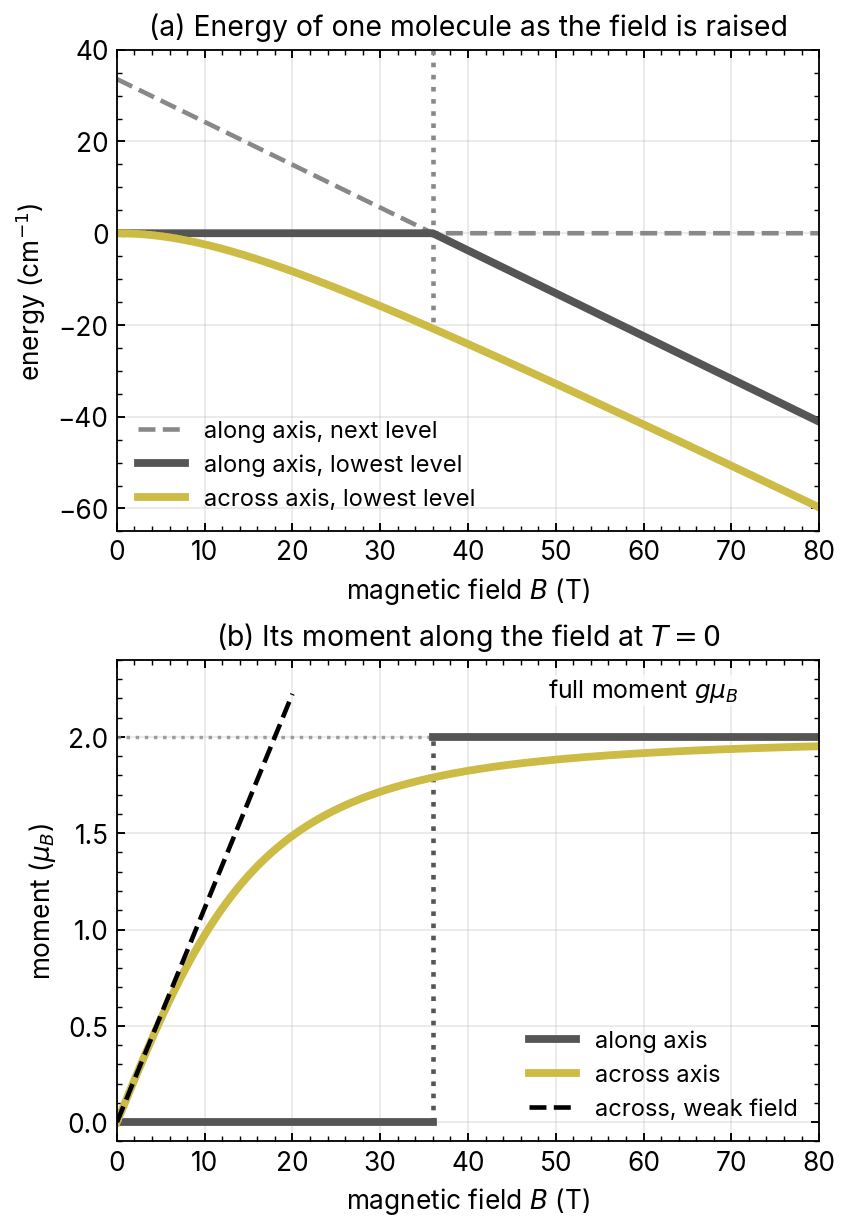

Take one nickelocene molecule, modelled as an isolated spin $S=1$ with axial splitting $D>0$ and an isotropic $g=2.00$, and raise the field at $T=0$. It starts in $|0\rangle$, the state with $S_z=0$, which has no moment in any direction. The dashed grey line in panel (a) starts at the height $D$ of the pair $|\pm1\rangle$.

Let the field first point across the axis. It mixes $|0\rangle$ with the symmetric combination of $|\pm1\rangle$, and the molecule acquires its moment continuously, along the yellow curves. Now return to zero and raise the field along the axis. Nothing mixes, and the molecule stays without a moment until $|{-1}\rangle$ comes down to meet it at the dotted line. The dark grey curves assume that it then relaxes into the new ground state. Without a coupling between the two levels, it would continue along the horizontal dashed line in (a).

At 80 T the two histories have led to almost the same moment, but not to the same energy. Since the moment is $m=-\partial E/\partial B$, the separation of the solid curves in (a) is an area in (b):

$$\Delta(B)=E_\parallel-E_\perp=\int_0^B (m_\perp-m_\parallel)\,dB' .$$

The integrand changes sign at the step, so $\Delta$ is largest exactly at the level crossing. Beyond it, the thin sliver between the dark grey and yellow curves in (b) is paid back. Up to 80 T the sliver is about 44 T long and on average about $0.1\,\mu_B$ high. With $\mu_B=0.467\ \mathrm{cm^{-1}/T}$ this amounts to about $2\ \mathrm{cm^{-1}}$, which is the amount by which the solid curves in (a) approach each other between the dotted line and the right-hand edge.

They do not go on to meet. A spin fully polarized along $z$ has $\langle S_z^2\rangle=1$ and pays the whole of $D$. One fully polarized across the axis is still in $|0\rangle$ with probability one half, so that $\langle S_z^2\rangle=\tfrac12$ and it pays $D/2$. Hence

$$\Delta(B\to\infty)=\frac D2 .$$

Halve the starting height of the dashed line and compare it with the separation at 80 T. The separation is still larger, by roughly another $2\ \mathrm{cm^{-1}}$: this is the area of the sliver that lies beyond the edge of the plot. Its height falls only as $1/B^2$, so the tail, small as it looks, holds nearly as much energy as the part drawn.

The total signed area between the two magnetization curves thus measures the anisotropy energy of the saturated spin, which for this triplet is half the zero-field splitting.